HOLE BARRIER ON COMPRESSED SiGe: RESPONSE TO ONE CHANGE AT A TIME

1. The question

A metal touches a half-relaxed Si0.6Ge0.4 layer on Si(001). The pinning level follows the mean valence energy of the layer. Biaxial compression then lowers the hole barrier by an amount Λ. What happens to Λ, in sign and size, when one of these conditions changes?

A. The layer is fully strained instead of half-relaxed.
B. The germanium fraction rises from 0.4 to 0.6, at the same degree of relaxation.
C. The stiffness ratio C12/C11 takes the value of silicon.
D. The in-plane strain keeps its magnitude but becomes tensile.
E. The spin–orbit splitting takes the value of silicon.
F. The pinning level follows half of the shift of the mean valence energy.
G. The contact is cooled from 300 K to 200 K.

Each change starts from the same reference case, and everything not named stays fixed.

2. Conventions and model

Energies are electron energies, so a higher valence edge means a smaller hole barrier. The barrier is Φ = E_pin − E_top, where E_top is the highest valence energy at the interface. The lowering is

Λ = Φ(strain-free) − Φ(strained),

with both terms taken for the same composition and temperature. Positive Λ means a lower barrier.

Extension counts as positive strain. The axes x and y lie in the (001) plane and z is normal to it. Compression of magnitude e means ε_xx = ε_yy = −e. There is no shear strain between the cubic axes, and the free surface makes the normal stress σ_zz zero.

The degree of relaxation is R = (a_par − a_s)/(a_l − a_s). Here a_par is the in-plane lattice parameter of the layer, a_l its strain-free lattice parameter and a_s that of the substrate. R = 0 is fully strained, R = 1 strain-free, and "half-relaxed" means R = 1/2.

The layer is a model alloy, cubic on average, with these assumed parameters:

• lattice parameter a_l = a_s(1 + ηx), with x the germanium fraction and η = 0.04
• stiffness ratio r = C12/C11 = 0.4
• valence shear deformation potential b = −2.5 eV
• valence hydrostatic deformation potential a_v = 2 eV
• spin–orbit splitting Δ = 0.15 eV
• strain-free hole barrier Φ₀ = 0.3 eV

The numbers below are results of this model.

3. The result and its derivation

Step 1: strain normal to the surface. Hooke's law for a cubic crystal gives σ_zz = C11 ε_zz + C12(ε_xx + ε_yy). Setting σ_zz = 0 yields

ε_zz = 2re.

The difference between normal and in-plane strain is therefore

ε_zz − ε_xx = (1 + 2r)e.

Step 2: strain energies. The valence states at Γ are built from three p-like orbitals X, Y and Z, each with two spin directions. With L the orbital angular momentum for L = 1, in units of ħ, the strain Hamiltonian is

H_ε = a_v(ε_xx + ε_yy + ε_zz) − 3b Σᵢ(Lᵢ² − L²/3)εᵢᵢ.

This fixes the sign convention for b, which is negative here. Define

s = |b|(ε_zz − ε_xx) = |b|(1 + 2r)e.

The shear term moves X and Y by +s and Z by −2s. These three shifts add to zero.

Step 3: spin–orbit coupling. The coupling (Δ/3)L·σ, with σ the Pauli matrices, has zero trace as well. The mean E_m over all six valence states thus moves with the hydrostatic term alone. Measured from E_m, the strain-free valence edge lies at Δ/3.

Step 4: the heavy hole. The state (X + iY)↑ and its time-reversed partner are eigenstates of both the shear term and the spin–orbit term. Their energy is

E_HH = E_m + Δ/3 + s.

The remaining states form two equal 2 × 2 blocks. In the basis (X + iY)↓, Z↑, with suitable phases, the block relative to E_m is

| s − Δ/3    √2Δ/3 |
| √2Δ/3     −2s    |

and its eigenvalues are

E = E_m − Δ/6 − s/2 ± ½√((Δ − s)² + 8s²).

For s > 0 the upper of these lies below E_HH, because (Δ − s)² + 8s² is smaller than (Δ + 3s)². The heavy hole is the valence edge under compression.

Step 5: the barrier. The pinning level keeps its distance from E_m, so the rise of the heavy hole relative to E_m is the lowering of the barrier:

Λ = |b|(1 + 2C12/C11)e.

The same derivation covers a compressed Ge1−ySny layer under the same premises, with its own b, C12/C11 and e.

4. The reference case

The definition of R gives

e = (a_l − a_par)/a_l = (1 − R)ηx/(1 + ηx).

For x = 0.4 and R = 1/2 this is e = 0.787 %. The result then gives

Λ = 35.4 meV,

and the barrier falls from 300 meV to 265 meV.

For small changes, the logarithmic derivatives of Λ predict the response:

• ∂ln Λ/∂R = −1/(1 − R). At R = 1/2, raising R by a small amount δ lowers Λ by the fraction 2δ.
• ∂ln Λ/∂ln x = 1/(1 + ηx). This is below 1, so Λ grows less than in proportion to x.
• ∂ln Λ/∂ln r = 2r/(1 + 2r). For the model it equals 0.444.

5. The changes

A. Fully strained layer

Reasoning. Relaxation enters through the factor 1 − R. Going from R = 1/2 to R = 0 doubles this factor and leaves the others alone. The lowering must double, so the barrier drops further.

Calculation. The strain becomes 1.57 %, and Λ = 70.9 meV. The barrier is now 229 meV.

B. More germanium

Reasoning. The misfit grows with x, so the compression and the lowering grow. The numerator ηx increases by the factor 3/2. The denominator 1 + ηx also increases, because strain is referred to the larger strain-free layer. The growth of Λ must stay below the factor 3/2.

Calculation. The quotient of the new and old values is

Λ_B/Λ = (x_B/x)(1 + ηx)/(1 + ηx_B) = 1.488,

where x_B = 0.6. Hence Λ_B = 52.7 meV. This is the strain contribution at the new composition. The total barrier also needs the strain-free barrier at that composition, which is a separate input.

The opposite question is how much relaxation would cancel the increase. Equal Λ requires equal e, which gives

R_B = 1 − (1 − R)(x/x_B)(1 + ηx_B)/(1 + ηx) = 0.664.

A layer with the higher germanium fraction and this degree of relaxation has the same lowering as the reference layer.

C. The stiffness ratio of silicon

Reasoning. In-plane compression pushes the layer outward along z. A smaller C12/C11 means less outward expansion, hence less difference between ε_zz and ε_xx. The in-plane part of that difference does not depend on stiffness. The relative change in Λ is therefore smaller than the relative change in the ratio.

Calculation. Compiled values for silicon (Oses 2018, temperature not stated) are C11 = 165.64 GPa and C12 = 63.94 GPa. Their ratio is r_C = 0.386, below the model's 0.4. The result is linear in r, so

Λ_C/Λ = (1 + 2r_C)/(1 + 2r) = 0.9845.

The lowering becomes 34.9 meV. The ratio itself has fallen by 3.50 %, and Λ by 1.55 %.

D. Tension instead of compression

Reasoning. Replacing e by −e in the formula for Λ would suggest a barrier increase. That substitution follows the heavy hole, which does move down by

t = |b|(1 + 2r)e.

The barrier, however, is set by the highest valence state. Under tension the Z orbital moves up by 2t, and X and Y move down by t. The sign of the barrier response must be found from the light-hole block.

Two bounds settle the sign before any diagonalisation. The strain-free light-hole state in this block has weight 2/3 on Z and 1/3 on (X + iY)↓. Its mean strain shift is

(2/3)(2t) − (1/3)t = t.

The highest eigenvalue cannot lie below the expectation value in this state, so the edge rises by at least t. It also cannot exceed the sum of the highest spin–orbit energy Δ/3 and the highest strain shift 2t. The lowering lies between t and 2t. Tension thus lowers the barrier too, by at least as much as equal compression does.

Calculation. Putting s = −t into the upper eigenvalue of the block and subtracting Δ/3 gives

Λ_D = t + ½[√((Δ + t)² + 8t²) − (Δ + t)].

The bracket is positive for t > 0. With t = 35.4 meV,

Λ_D = 48.1 meV,

which is 1.36 times the reference value.

The tension that gives the reference lowering is smaller than e. Set Λ_D equal to Λ, isolate the root and square. The quadratic for t is

2t² + (Δ + Λ)t − Λ(Δ + Λ) = 0,

with positive solution

t = ¼[−(Δ + Λ) + √((Δ + Λ)² + 8Λ(Δ + Λ))].

It corresponds to an in-plane tension of 0.608 %, against a compression of 0.787 %.

Part D, the change from compression to tension, is plotted here as the lowering Λ against the magnitude of the in-plane strain, with b = −2.5 eV, r = 0.4 and Δ = 0.15 eV held fixed. The tension curve runs between the bounds t and 2t, the lower of which is also the compression curve. It reaches the reference lowering at a smaller strain than compression does.

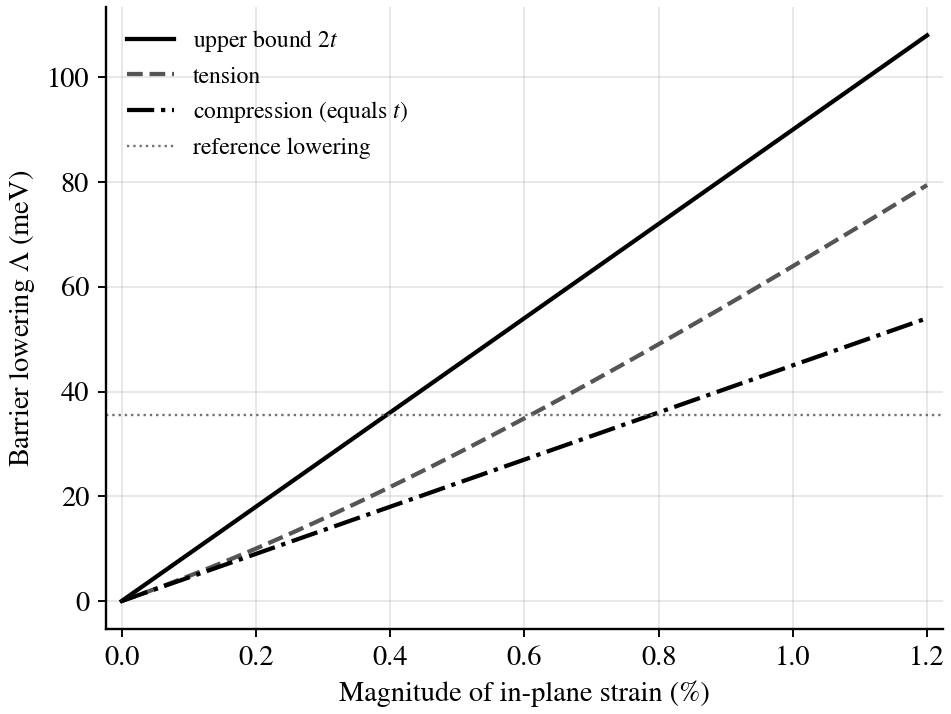

E. The spin–orbit splitting of silicon

Reasoning. The heavy hole under compression has energy E_m + Δ/3 + s. The term Δ/3 is present with and without strain and cancels in Λ. The response is zero.

The same change matters once the layer is under tension. There, spin–orbit coupling mixes the rising Z orbital with the falling X and Y orbitals. A smaller Δ weakens the mixing and lets the edge follow Z more closely. The lowering must increase, within the upper bound 2t.

Calculation. The compiled splitting of silicon is 0.044 eV (Ioffe Institute NSM archive, 300 K). Under compression Λ remains 35.4 meV. Under tension of the same magnitude, the formula of part D gives 59.7 meV, compared with 48.1 meV for the model's original Δ. The direction follows from

∂Λ_D/∂Δ = ½[(Δ + t)/√((Δ + t)² + 8t²) − 1] < 0.

F. Partial following of the mean valence energy

Reasoning. Use an energy reference that strain leaves fixed, and let a_v describe the shift of E_m on that scale. Compression reduces the volume. With a_v positive, E_m moves down. A pinning level that follows half of this shift ends up higher relative to E_m than one that follows all of it. The hole barrier is larger, so Λ decreases.

Calculation. The sum of the strains is −2(1 − r)e. Let γ be the fraction of the mean shift followed by the pinning level. The valence edge moves by s − 2a_v(1 − r)e, while the pinning level moves by −2γa_v(1 − r)e. Subtracting the second from the first gives

Λ_F = |b|(1 + 2r)e − 2(1 − γ)a_v(1 − r)e.

At γ = 1 the second term vanishes and the original result returns. At γ = 1/2,

Λ_F = 26.0 meV,

or 0.733 times the reference value. This quotient does not contain e, since both terms are linear in it. With no following at all, γ = 0, the model still has a lowering of 16.5 meV.

G. Cooling

Reasoning. With the strain and all deformation potentials held fixed, Λ contains no temperature. Its response is zero. The contact resistivity does respond, because the barrier is compared with the thermal energy kT. The same lowering counts for more at the lower temperature.

Calculation. Take thermionic emission over the barrier as the transport law:

J = A*T² exp(−Φ/kT)[exp(qV/kT) − 1].

The Richardson constant A* is assumed equal in the strained and strain-free layers. The contact resistivity at zero bias is the inverse of dJ/dV at V = 0:

ρ_c = (k/(qA*T)) exp(Φ/kT).

The strain-free resistivity divided by the strained one is

Q = exp(Λ/kT).

The prefactor and Φ₀ cancel. At 300 K, Q = 3.94; at 200 K, Q = 7.81. The temperature quotient is 3/2, so the second value is the first raised to the power 3/2. Cooling increases the relative benefit of strain. It also increases ρ_c itself, since both 1/T and exp(Φ/kT) rise when Φ is positive.

6. Answers side by side

Condition | lowering in meV | quotient to reference
Reference | 35.4 | 1
A. Fully strained | 70.9 | 2
B. More germanium | 52.7 | 1.49
C. Silicon stiffness ratio | 34.9 | 0.984
D. Tension | 48.1 | 1.36
E. Silicon spin–orbit splitting, compression | 35.4 | 1
F. Half following | 26.0 | 0.733
G. Cooling | 35.4 | 1

Changes A, B and C act through factors of the compression formula, so their quotients multiply when they are combined. For A and B together, the lowering is 105 meV. Change D replaces the heavy-hole edge by the light-hole edge and needs the formula with Δ. Change F adds a hydrostatic term to the shear term. Change G leaves the barrier lowering alone and changes its effect on resistivity.